The error of a Brillouin-zone average carries information about the band being averaged. For a smooth periodic band, the error on a uniform grid falls exponentially with the number of points, at a rate set by the band's nearest singularity at complex wave vector. The rate can therefore reveal a parameter of the Hamiltonian. The example is a tight-binding model chain with two sites per cell, joined by alternating hoppings $t_1$ and $t_2$, with $t_2\le t_1$. Its lower band is averaged over $q$ equally spaced points placed symmetrically about $u=0$ (a Monkhorst–Pack grid).

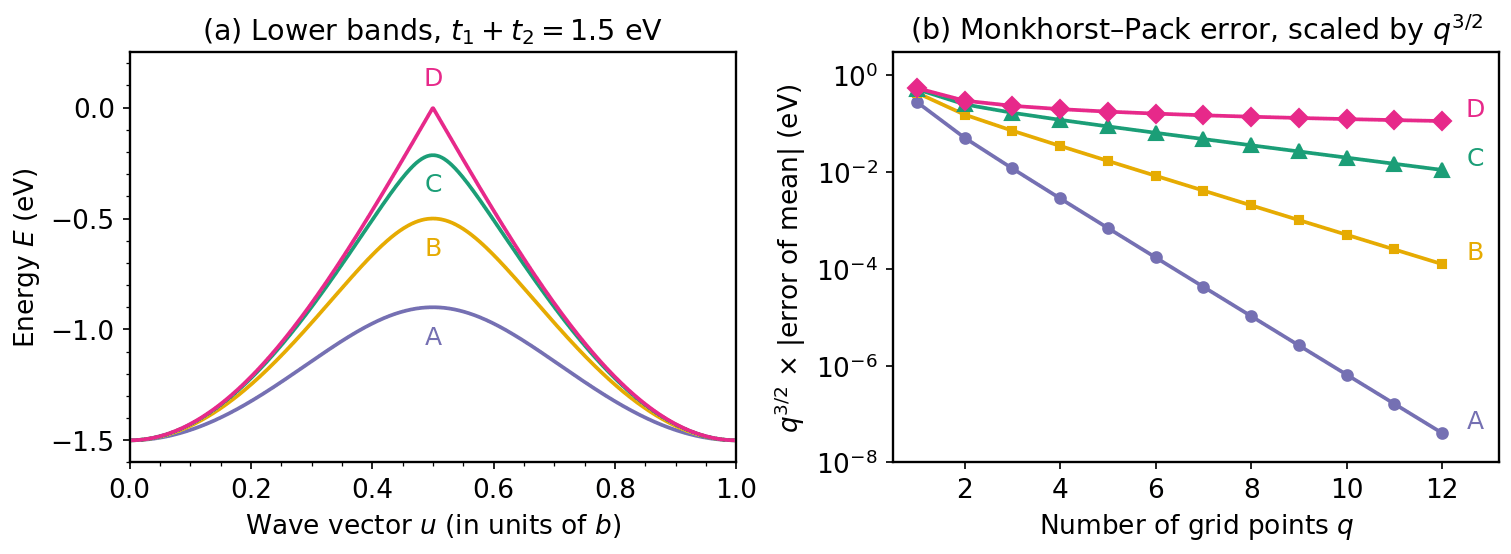

The hidden parameter is the ratio $x=t_2/t_1$. The band energy is the square root of a function that reaches zero only at complex $u$ when $x<1$. Such a square-root singularity makes the error fall as $x^q q^{-3/2}$ at large $q$. Multiplying by $q^{3/2}$, as in panel (b), leaves a nearly straight line on the logarithmic axis, and each added grid point lowers it by a factor $x$.

Between $q=6$ and $q=12$, curve B drops by a factor of about 60. Six equal steps give $x\approx 60^{-1/6}\approx 0.5$. Over the same interval curve A descends through about twice as many decades, so its ratio is the square of B's.

Panel (a) provides an independent check. The band maximum lies at $-(t_1-t_2)$. Combining its height for B with the fixed sum $t_1+t_2=1.5$ eV gives $t_1=1.0$ eV and $t_2=0.5$ eV, the same ratio. Exchanging the two hoppings leaves the band unchanged, so neither panel shows which bond, within the cell or between cells, is the stronger.

Curve D marks the limit $x=1$. The singularity has reached the real axis, where it appears as the kink at $u=0.5$. The error now falls only as $q^{-2}$, and the scaled curve as $q^{-1/2}$: doubling $q$ from 6 to 12 lowers it by about $\sqrt2$, and it keeps flattening.